# Opacity broadening of a Gaussian transition array

A model tin plasma emits near 13.5 nm through a transition array, a large set of lines treated here as one smooth feature. The emitted feature is wider than the optical-depth profile that produces it. This guide derives its width and shows how the width and the peak respond to added opacity. Try each **Predict** question before reading on.

## Premises and conventions

1. The plasma is a steady, uniform slab of thickness $L$, viewed along its normal. The coordinate $z$ runs from the back face, $z=0$, to the front face, $z=L$.
2. No radiation enters at the back face. Scattering and refraction are left out, and the array is the sole source of emission and absorption.
3. The absorption coefficient $\kappa(\lambda)$ is net of stimulated emission and positive. The emission coefficient is $j(\lambda)$.
4. The source function $S=j/\kappa$ has the same value at all wavelengths of the array.
5. With $x=\lambda-\lambda_0$ the distance from line centre, the optical depth through the whole slab is
$$\tau(x)=\kappa L=\tau_0\,e^{-x^2/(2s^2)},\qquad \tau_0>0 .$$

Here $s$ is the standard deviation of the optical-depth profile, $I$ is the spectral radiance per unit wavelength, and $\ln$ is the natural logarithm. The full width at half maximum (FWHM), written $W$, is measured at half of the actual emitted peak.

## Step 1: From optical depth to emission

**Predict:** If $\tau$ doubles at some wavelength, does the emitted radiance double too?

Along the ray, emission adds radiance and absorption removes it:
$$\frac{dI}{dz}=j-\kappa I .$$

Multiply by $e^{\kappa z}$ and collect the derivative:
$$\frac{d}{dz}\left(I e^{\kappa z}\right)=j\,e^{\kappa z}.$$

Since $j$ and $\kappa$ do not depend on $z$, and $I(0)=0$, integration from 0 to $L$ gives
$$I(L)\,e^{\kappa L}=\frac{j}{\kappa}\left(e^{\kappa L}-1\right).$$

Divide by $e^{\kappa L}$ and insert $S=j/\kappa$ and $\tau=\kappa L$:
$$I(x)=S\left[1-e^{-\tau(x)}\right].$$

So the radiance less than doubles. With $q=e^{-\tau}$, doubling $\tau$ multiplies it by $(1-q^2)/(1-q)=1+q$, which is below 2.

## Step 2: Find the optical depth at half maximum

**Predict:** Does the emission fall to half its peak where $\tau=\tau_0/2$?

The function $1-e^{-\tau}$ increases with $\tau$, and $\tau(x)$ decreases as $|x|$ grows. The emission therefore peaks at $x=0$, with
$$I_0=S\left(1-e^{-\tau_0}\right),$$
and falls steadily to zero on both sides. It crosses half maximum once on each side. Let $\tau_h$ be the optical depth there. Then
$$1-e^{-\tau_h}=\frac{1-e^{-\tau_0}}{2}.$$

Solve for the exponential:
$$e^{-\tau_h}=1-\frac{1-e^{-\tau_0}}{2}=\frac{1+e^{-\tau_0}}{2}.$$

Take the logarithm and change sign:
$$\tau_h=\ln\frac{2}{1+e^{-\tau_0}} .$$

To compare $\tau_h$ with $\tau_0/2$, differentiate with respect to $\tau_0$:
$$\frac{d\tau_h}{d\tau_0}=\frac{e^{-\tau_0}}{1+e^{-\tau_0}}=\frac{1}{e^{\tau_0}+1}.$$

Because $\tau_h=0$ at $\tau_0=0$, this integrates to
$$\frac{\tau_h}{\tau_0}=\frac{1}{\tau_0}\int_0^{\tau_0}\frac{du}{e^u+1}.$$

The right side is the mean of a decreasing function that starts at $1/2$. Hence $\tau_h<\tau_0/2$ for every $\tau_0>0$. The half-maximum points lie farther out than the points where the optical depth is halved.

## Step 3: Turn that depth into a width

**Predict:** Which function must be inverted to obtain the wavelength offset?

It is the Gaussian. At the half-maximum offset $x_h>0$,
$$\tau_h=\tau_0e^{-x_h^2/(2s^2)}
\quad\Longrightarrow\quad
x_h^2=2s^2\ln\frac{\tau_0}{\tau_h}.$$

The logarithm is positive because $\tau_0/\tau_h>2$. The two crossings are at $\pm x_h$, so $W=2x_h$:
$$\boxed{W=2s\sqrt{2\ln\left[\frac{\tau_0}{\ln\left(2/(1+e^{-\tau_0})\right)}\right]}}$$

## Step 4: Check the thin limit

**Predict:** What should $W$ become when $\tau_0\to0$?

The mean in Step 2 then covers a vanishing interval next to $u=0$, so $\tau_h/\tau_0\to1/2$. Therefore
$$W\to W_{\rm thin}=2s\sqrt{2\ln2},$$
which is the FWHM of the Gaussian optical-depth profile itself.

As $\tau_0$ increases, the mean of the decreasing function falls. Thus $\tau_0/\tau_h$ rises, and $W$ grows steadily from $W_{\rm thin}$.

## Step 5: Follow the width to large depth

**Predict:** Does $W$ approach a ceiling as $\tau_0\to\infty$?

In this limit $e^{-\tau_0}\to0$, so $\tau_h\to\ln2$. Squaring the boxed result gives
$$\frac{W^2}{8s^2}=\ln\tau_0-\ln\tau_h .$$

The second term tends to the constant $\ln(\ln2)$, while the first grows without bound. There is no ceiling, and
$$\frac{W}{2s\sqrt{2\ln\tau_0}}\to1 .$$

The growth is slow. If $\tau_0$ is multiplied by a fixed factor $m>1$, both half-maximum depths tend to $\ln2$, and the squared width gains
$$W^2(m\tau_0)-W^2(\tau_0)\to8s^2\ln m .$$
Each further multiplication by $m$ thus adds, in this limit, the same amount to $W^2$.

## Step 6: Compare the peak and a fixed band

**Predict:** Where does the additional emission go once the centre is opaque?

The peak obeys $I_0/S=1-e^{-\tau_0}$, so it approaches $S$ with a fractional deficit $e^{-\tau_0}$.

Now take a fixed band $|x|\le b$. Its smallest optical depth is at the edges, which gives
$$S\left[1-\exp\left(-\tau_0e^{-b^2/(2s^2)}\right)\right]\le I(x)\le S .$$
As $\tau_0\to\infty$, the lower bound also tends to $S$. The whole band saturates, and its integrated radiance tends to $2bS$.

Let $f$ be the share of the array's emission that falls inside the band:
$$f=\frac{\int_{-b}^{b}\left(1-e^{-\tau(x)}\right)dx}{\int_{-\infty}^{\infty}\left(1-e^{-\tau(x)}\right)dx}.$$

The numerator is at most $2b$. Between the half-maximum points the integrand is at least $(1-e^{-\tau_0})/2$, so the denominator is at least $W(1-e^{-\tau_0})/2$. Hence
$$f\le\frac{4b}{W\left(1-e^{-\tau_0}\right)} .$$
Since $W$ grows without bound, $f\to0$. The additional emission goes into the wings, outside any fixed band.

For comparison, when $\tau_0\to0$ the integrand becomes proportional to the Gaussian, and
$$f\to f_{\rm thin}=\operatorname{erf}\left(\frac{b}{s\sqrt2}\right).$$

## Numerical illustration: a tin array at 13.5 nm

Consider a model slab of tin plasma heated by a Nd:YAG laser. Its array is centred at 13.5 nm with peak optical depth 10. The standard deviation of the optical-depth profile is assumed to be $s=$ 0.2 nm. The collection band has a full width of 2 % of the central wavelength, so $b=$ 0.135 nm.

**Predict:** Does a peak depth of 10 make the feature ten times wider, twice as wide, or hardly wider than in the thin limit?

First, the half-maximum depth is
$\tau_h=$ 0.6931.

The boxed formula then gives

$W=$ 0.924 nm.

| Quantity | Thin limit | Model slab |
|---|---:|---:|
| FWHM (nm) | 0.471 | 0.924 |
| Share of array emission in band | 0.500 | 0.288 |

The feature is 1.96 times as wide as in the thin limit, so "twice as wide" is the closest of the three predictions. Its half-maximum wavelengths are 13.04 nm and 13.96 nm.

The peak falls short of $S$ by a fraction of 4.54 × 10⁻⁵, and the band edges by 3.48 × 10⁻⁴. Doubling the peak depth at fixed $s$ and $S$ would multiply the FWHM by 1.12, while the peak radiance could rise by no more than the small fraction still missing from $S$. These widths and shares belong to the model with the assumed $s$.

Once the centre is opaque, added opacity leaves the peak almost unchanged and pushes the flanks of the feature outward, beyond the collection band between $-b$ and $b$. The curves show $I/S$ against $x$ for peak optical depths from 0.1 to 100, each ten times the one before, with $s=$ 0.2 nm held fixed.

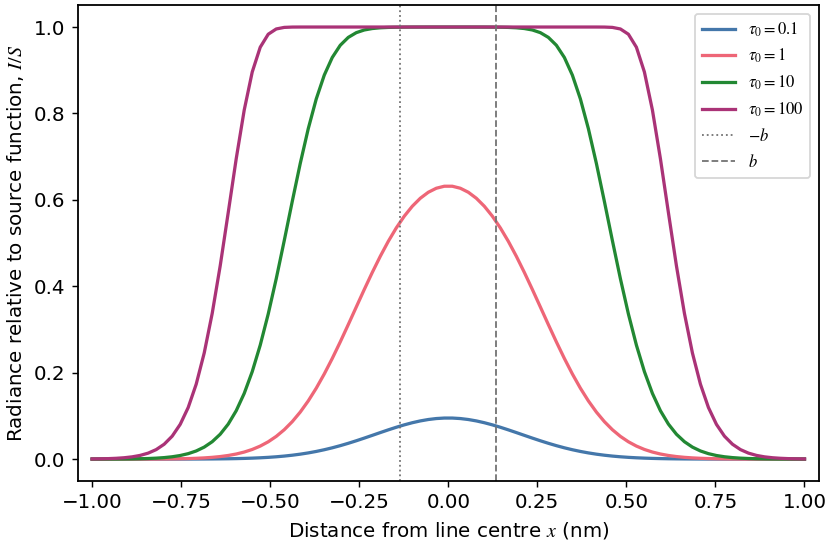

